Minimum-area division of the protection resistance budget: margin comments on an inverse problem

Beside "the discharge path". A microcontroller has N = 64 pads, each with one diode to the supply rail, and one shared clamp between that rail and ground. One pad at a time is driven positive against ground, so the current I crosses one diode and the clamp in series. The model takes the rails as free of resistance and the conducting path as linear:

V = V₀ + I(R_d + R_c).

The offset V₀, the diode resistance R_d and the clamp resistance R_c are independent of current. The budget R is the prescribed value of R_d + R_c.

Beside "area A/R". Each device is taken to consist of identical strips in parallel, so its conductance is proportional to its area. A diode of area d has R_d = A_d/d, and a clamp of area c has R_c = A_c/c. The constants A_d and A_c are therefore products of resistance and area. The N diodes and the clamp occupy

S = Nd + c = NA_d/R_d + A_c/R_c.

The factor N enters the area but not the resistance, because all diodes take up space while one carries the current.

Beside "the data". The following pulse readings on two test layouts are made up for the exercise. They are taken at I_a = 0.5 A and I_b = 2.5 A.

Layout 1: d₁ = 100 µm², c₁ = 6000 µm²; V_a = 1.83 V, V_b = 3.52 V.
Layout 2: d₂ = 400 µm², c₂ = 1500 µm²; V_a = 1.96 V, V_b = 4.28 V.

Each voltage has an independent error of zero mean and standard deviation σ_V = 0.02 V, rounding included. Currents and areas are taken as free of error. The layouts share A_d and A_c but may differ in V₀. Wanted are A_d, A_c and the smallest layout with R = 1.2 Ω, together with their uncertainties.

Beside "solving for the constants". The slope r = (V_b − V_a)/(I_b − I_a) eliminates the offset and gives r₁ = 0.845 Ω and r₂ = 1.160 Ω. The two equations rᵢ = A_d/dᵢ + A_c/cᵢ have the solution

A_d = (r₁/c₂ − r₂/c₁)/D,
A_c = (r₂/d₁ − r₁/d₂)/D,

where D = 1/(d₁c₂) − 1/(d₂c₁). This determinant vanishes when c₁/d₁ = c₂/d₂, so two scaled copies of one layout cannot separate the constants. The present data give A_d = 59.2 Ω·µm² and A_c = 1518 Ω·µm².

Beside "the minimum". Put p = √(NA_d), q = √A_c and f = p/(p + q), and let x = R_d/R be the diode's share of the budget, with 0 < x < 1. Then

S = [(p + q)²/R] [f²/x + (1 − f)²/(1 − x)].

Since f²(1 − x) + (1 − f)²x = x(1 − x) + (x − f)², this becomes

S = [(p + q)²/R] [1 + (x − f)²/(x(1 − x))].  (1)

The last term is zero at x = f and positive elsewhere. The global minimum is therefore

S_min = [√(NA_d) + √A_c]²/R, at R_d/R_c = √(NA_d/A_c).

The inferred constants give f = 0.612, R_d = 0.735 Ω and R_c = 0.465 Ω. Each diode then takes 80.6 µm², the clamp takes 3264 µm², and S_min = 8419 µm². By (1), an equal division of the budget costs an extra fraction (2f − 1)², here 5.1 %.

How much area does any other division of the budget cost? The plot shows the diode area Nd, the clamp area c and their sum S against x, for N = 64, R = 1.2 Ω and the inferred constants. The sum is flat around its minimum at x = f = 0.612, so a small departure costs little, but it rises steeply when either the diode or the clamp is left with a small share of the budget.

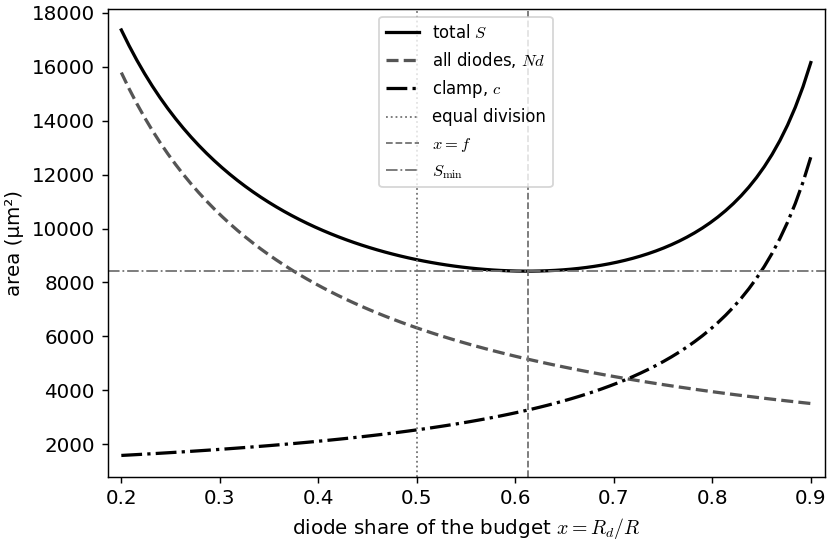

Beside "errors of the constants". Each slope contains two readings, so its standard deviation is σ_r = √2 σ_V/(I_b − I_a) = 0.014 Ω. The two slopes are independent, and the constants are linear in them. The standard deviations and the covariance of A_d and A_c follow:

σ_d = σ_r √(1/c₁² + 1/c₂²)/|D| = 1.6 Ω·µm²,
σ_c = σ_r √(1/d₁² + 1/d₂²)/|D| = 23 Ω·µm²,
C = −σ_r² [1/(c₁d₁) + 1/(c₂d₂)]/D².

The correlation coefficient is C/(σ_dσ_c) = −0.47. It is negative because an error in either slope raises one constant and lowers the other.

Beside "errors of the optimum". Let δ mean inferred minus true, and write ε_d = δA_d/A_d and ε_c = δA_c/A_c. To first order δp/p = ε_d/2 and δq/q = ε_c/2, so

δS_min/S_min = fε_d + (1 − f)ε_c,
δf = ½f(1 − f)(ε_d − ε_c).

Squaring and averaging, with s_d = σ_d/A_d, s_c = σ_c/A_c and k = C/(A_dA_c), gives

(σ_S/S_min)² = f²s_d² + (1 − f)²s_c² + 2f(1 − f)k,
σ_f = ½f(1 − f)√(s_d² + s_c² − 2k).

Hence S_min = 8419 ± 120 µm² and f = 0.612 ± 0.004. The negative covariance lowers the first uncertainty and raises the second.

Beside "building the inferred optimum". With d and c fixed at the values found, the true resistance is

R − δA_d/d − δA_c/c = R[1 − fε_d − (1 − f)ε_c].

It misses the budget with a relative standard deviation σ_S/S_min = 1.4 %. To first order the true diode share of this layout is f − 2δf, while the true optimum share is f − δf. By (1), the layout exceeds the smallest one of the same true resistance by the fraction (δf)²/[f(1 − f)], to lowest order. The mean of this fraction is σ_f²/[f(1 − f)] = 0.0077 %. Errors in the readings thus enter the resistance at first order and the wasted area at second order.